## Does turning the crystal faster smooth out oxygen striations?

I'm modelling Czochralski silicon growth at a constant 0.008 mm/s. The crystal makes one turn in 4 s, and I could speed it up to one turn in 2 s. Below the thin layer at the growth face, the melt oxygen oscillates by 5 % of its mean with a period of 10 s. There is also an off-axis oxygen pattern that stands still in the furnace, so a point on the crystal face passes through it once per turn. How much of each oscillation ends up in the crystal, and does faster rotation help?

---

## Answer

In the model below, faster rotation does not help. It thins the layer, so more of the slow oscillation gets through, while the once-per-turn oscillation is damped by the same factor as before. The damping factor is

$$A(q)=\left[\frac{2}{\cosh 2q+\cos 2q}\right]^{1/2},\qquad q=d\sqrt{\frac{\omega}{2D}},$$

where $d$ is the layer thickness, $D$ the oxygen diffusivity in the melt and $\omega$ the angular frequency seen by a point on the crystal face. The problems below build this up and then apply it to your numbers.

**Premises and conventions.**

- The coordinate $x$ runs from the growth face ($x=0$) into the melt, in a frame that moves with the face.
- The layer $0<x<d$ turns with the crystal and is unmixed. Beyond $x=d$ the melt is well mixed.
- Concentrations vary along the face over lengths much larger than $d$, so transport in the layer is one-dimensional.
- The growth speed $v$ is constant, melt and crystal have equal density, and oxygen does not diffuse in the solid.
- The distribution coefficient $k_0$ is the ratio of the concentration in the crystal to that in the melt at the face. It is set to 1 after Problem 1.
- Oscillations are real parts of complex amplitudes times $e^{i\omega t}$, taken in the periodic state after transients have died out.

### Problem 1. What does the growth face do to the oxygen?

*Find the transport equation in the layer and the condition at the face. Specialise to $k_0=1$.*

**Solution.** In the moving frame the melt flows towards the face at speed $v$. The oxygen flux in the $+x$ direction is therefore

$$J=-D\,\frac{\partial C}{\partial x}-vC .$$

Conservation, $\partial C/\partial t=-\partial J/\partial x$, gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}+v\,\frac{\partial C}{\partial x}.$$

The crystal takes up oxygen at the rate $v k_0 C(0,t)$ per unit area. This must equal the flux arriving at the face, $-J(0,t)$:

$$D\,\frac{\partial C}{\partial x}\Big|_{0}+vC(0,t)=vk_0C(0,t)
\quad\Longrightarrow\quad
D\,\frac{\partial C}{\partial x}\Big|_{0}=-(1-k_0)\,v\,C(0,t).$$

For $k_0=1$ the gradient at the face vanishes. The crystal then takes in melt at the composition it meets, and nothing piles up in front of it. A uniform concentration $C_0$ satisfies both equations, so the mean is the same in the melt, the layer and the crystal. What remains is the oscillating part.

### Problem 2. How does an oscillation cross the layer?

*At $x=d$ the melt imposes $C=C_0+a\,e^{i\omega t}$. Find the complex ratio $H$ of the oscillation at the face to that at $x=d$, first with the drift $v$ and then for $vd/D\to0$.*

**Solution.** Write $C=C_0+c(x)\,e^{i\omega t}$. Then

$$Dc''+vc'=i\omega c,\qquad c'(0)=0,\qquad c(d)=a.$$

A trial solution $e^{\lambda x}$ requires $D\lambda^2+v\lambda-i\omega=0$, so

$$\lambda=-p\pm m,\qquad p=\frac{v}{2D},\qquad m=\sqrt{p^2+\frac{i\omega}{D}} .$$

The combination with zero slope at the face is

$$c(x)=c(0)\,e^{-px}\left[\cosh mx+\frac{p}{m}\sinh mx\right].$$

Its slope at $x=0$ is $c(0)(-p+p)=0$, as required. Now define the Péclet number $P=vd/D$. Then $pd=P/2$, and since $\omega d^2/D=2q^2$,

$$M=md=\sqrt{\tfrac{P^2}{4}+2iq^2}.$$

Setting $x=d$ gives

$$H=\frac{c(0)}{c(d)}=\frac{e^{P/2}}{\cosh M+\dfrac{P}{2M}\sinh M}.$$

As $P\to0$ at fixed $q$, $M\to\sqrt{2i}\,q=(1+i)q$, because $(1+i)^2=2i$. Hence

$$H\to\frac{1}{\cosh[(1+i)q]} .$$

### Problem 3. How large is the oscillation in the crystal, and how late is it?

*Extract the amplitude factor $A=|H|$ and the phase lag for $P\to0$.*

**Solution.** The addition theorem gives

$$\cosh(q+iq)=\cosh q\cos q+i\sinh q\sin q .$$

Its squared modulus is

$$\cosh^2q\cos^2q+\sinh^2q\sin^2q=\sinh^2q+\cos^2q=\tfrac12(\cosh2q+\cos2q).$$

The first step uses $\cosh^2q=1+\sinh^2q$, and the second uses the double-angle formulas. Taking the reciprocal and the square root,

$$\boxed{A(q)=\left[\frac{2}{\cosh2q+\cos2q}\right]^{1/2}}$$

With $k_0=1$ the crystal records the concentration at the face, so $A$ is also the ratio of the striation amplitude in the crystal to the oscillation amplitude in the melt.

The oscillation at the face lags by the angle of $\cosh(q+iq)$. For $q<\pi/2$ this is

$$\varphi=\arctan(\tanh q\,\tan q).$$

For small $q$ it becomes $\varphi\approx q^2=\omega d^2/2D$. A slow oscillation therefore arrives late by the time $\varphi/\omega\approx d^2/2D$, which does not depend on its frequency.

### Problem 4. Which oscillations get through?

*Show that the layer is a low-pass filter. Find its behaviour for small and large $q$, and the $q$ at which half the amplitude is left.*

**Solution.** The derivative of $\cosh2q+\cos2q$ is $2(\sinh2q-\sin2q)$. This is positive for $q>0$, since $\sinh y>y>\sin y$ for $y>0$. So $A$ falls steadily from $A(0)=1$ as the frequency rises.

For small $q$ the quadratic terms of $\cosh2q$ and $\cos2q$ cancel:

$$\cosh2q+\cos2q=2+\tfrac43q^4+\dots\quad\Longrightarrow\quad A\approx1-\tfrac13q^4 .$$

Since $q^4=\omega^2d^4/4D^2$, the lost fraction of the amplitude grows as the fourth power of the thickness.

For large $q$ the term $\tfrac12e^{2q}$ dominates the denominator, which gives

$$A\approx2e^{-q}.$$

Half the amplitude is left when $\cosh2q+\cos2q=8$. The root is $q_{1/2}=$ 1.44.

### Problem 5. What does a small drift change?

*Find the first correction in $P=vd/D$ to the amplitude factor.*

**Solution.** Let $z=(1+i)q$. Since $M^2=z^2+P^2/4$, $M$ differs from $z$ in second order in $P$. To first order, then,

$$\ln H=\frac P2-\ln\cosh z-\frac P2\,\frac{\tanh z}{z}.$$

The real part of $\ln H$ is $\ln|H|$, so

$$|H|\approx A(q)\left[1+\frac P2\left(1-\mathrm{Re}\,\frac{\tanh z}{z}\right)\right].$$

The two ends of the frequency range follow directly:

- **Large $q$:** $\tanh z/z\to0$, and the bracket tends to $1+P/2$.
- **Small $q$:** $\tanh z/z=1-z^2/3+2z^4/15-\dots$, with $z^2=2iq^2$ imaginary and $z^4=-4q^4$ real. The bracket becomes $1+\tfrac{4}{15}Pq^4$.

The drift carries melt towards the face and so helps the oscillation across. For $P\ll1$ this first-order change is small at both ends, which is why the boxed formula can be used there.

### Problem 6. How does rotation set the thickness?

*Take the crystal face as a large flat disc turning at angular speed $\Omega$ above melt that does not rotate far away. The flow is steady and laminar, with kinematic viscosity $\nu$. Find how $d$ depends on $\Omega$ when the layer is given the same steady diffusion resistance as the stirred melt.*

**Solution.** In von Kármán's similarity solution for this flow, the melt approaches the disc at the speed

$$u(x)=\sqrt{\nu\Omega}\;h(s),\qquad s=x\sqrt{\Omega/\nu},$$

with one dimensionless function $h$ for all rotation rates. To define the resistance, hold the face at a concentration different from that of the distant melt, and neglect $v$ beside the stirring flow. The steady balance $DC''+uC'=0$ integrates to

$$C'(x)=C'(0)\exp\left[-\frac1D\int_0^xu\,dx'\right].$$

An unmixed layer with the same concentration difference and the same flux at the face has the thickness

$$d=\frac{C(\infty)-C(0)}{C'(0)}=\sqrt{\frac{\nu}{\Omega}}\int_0^\infty\exp\left[-\frac{\nu}{D}\int_0^sh\,ds'\right]ds .$$

The integral contains $\nu/D$ but not $\Omega$. So if the thickness is $d_1$ at the angular speed $\Omega_1$,

$$d=d_1\sqrt{\Omega_1/\Omega}.$$

Using this thickness for the oscillating problem as well is a premise of the model. Inserting it into $q$ gives

$$q^2=\kappa\,\frac{\omega}{\Omega},\qquad \kappa=\frac{\Omega_1d_1^2}{2D}.$$

The filter responds to the **ratio** of the oscillation frequency to the rotation frequency. Two consequences follow:

- **Fixed $\omega$ (your slow melt oscillation):** $q$ falls as $\Omega^{-1/2}$. For rapid rotation the lost fraction is $\tfrac13\kappa^2(\omega/\Omega)^2$, which tends to zero.
- **$\omega=\Omega$ (your standing pattern):** $q=\sqrt\kappa$ at every rotation rate, so the damping factor does not change.

The Péclet number $vd/D$ also falls as $\Omega^{-1/2}$. Faster rotation therefore moves the system further into the range where the boxed formula applies.

### Problem 7. Your crystal

*Apply the result to both oscillations at both rotation rates.*

**Solution.** Two model parameters are needed. I assume $D=$ 0.05 mm²/s and a layer thickness $d_1=$ 0.4 mm at one turn in 4 s. The numbers below belong to this model system.

**Layer.** At one turn in 2 s the thickness drops to 0.283 mm. The Péclet number is 0.0640 at the slower rotation and 0.0453 at the faster one.

**Filter.** The frequencies are $\omega=2\pi/$period. The column "with drift" uses the full $H$ of Problem 2 and serves as a check on dropping $v$.

| Oscillation | Time per turn (s) | $q$ | $A$ | With drift |
|---|---|---|---|---|
| slow melt oscillation | 4 | 1.00 | 0.771 | 0.779 |
| slow melt oscillation | 2 | 0.709 | 0.925 | 0.927 |
| once per turn | 4 | 1.59 | 0.428 | 0.437 |
| once per turn | 2 | 1.59 | 0.428 | 0.434 |

In all four rows the drift raises the factor by less than the fraction $P/2$.

**Slow striations.** The melt oscillation of 5 % leaves a crystal oscillation of 3.86 % at the slower rotation and 4.62 % at the faster one. Its striations are spaced by $v$ times the period, which is 0.0800 mm in both cases. The delay $\varphi/\omega$ across the layer shrinks from 1.39 s to 0.767 s.

**Once-per-turn striations.** These keep the fraction 0.428 of their melt amplitude at either rate. What changes is their spacing, from 0.0320 mm to 0.0160 mm.

**Where the filter cuts.** Half the amplitude is left when $\omega/\Omega=q_{1/2}^2/\kappa$, which is a period of 1.21 turns. That is 4.84 s at the slower rotation and 2.42 s at the faster one. Oscillations with longer periods keep more than half their amplitude.

The step from the filter $A(q)$ to its half-amplitude period is plotted here against the oscillation period, for one turn in 4 s and in 2 s, with $D=$ 0.05 mm²/s and $d_1=$ 0.4 mm held fixed. Faster rotation moves the curve to shorter periods, so it is higher at the slow melt oscillation's period of 10 s. The two once-per-turn points lie at the same height, below half amplitude.

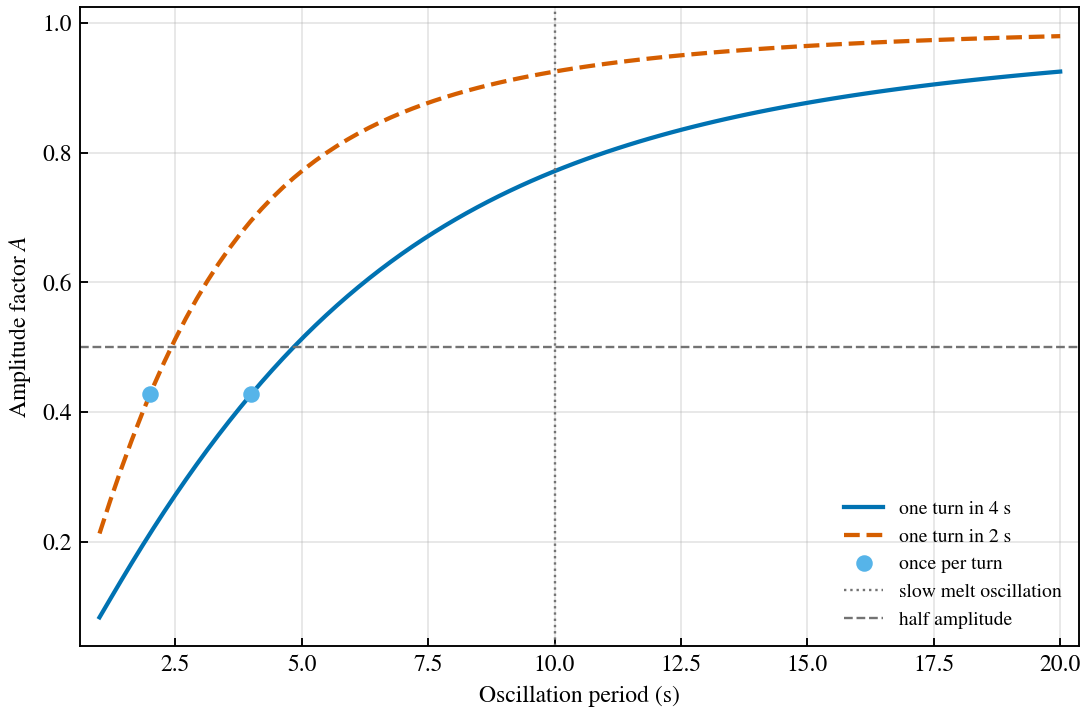

So speeding up the crystal moves the cut-off to shorter periods and lets more of your slow melt oscillation into the crystal. With the growth speed and the melt amplitudes held fixed, the way to weaken the slow striations in this model is a thicker layer, which means slower rotation. The once-per-turn striations weaken in proportion to the standing pattern itself, so there the remedy is a more symmetric melt.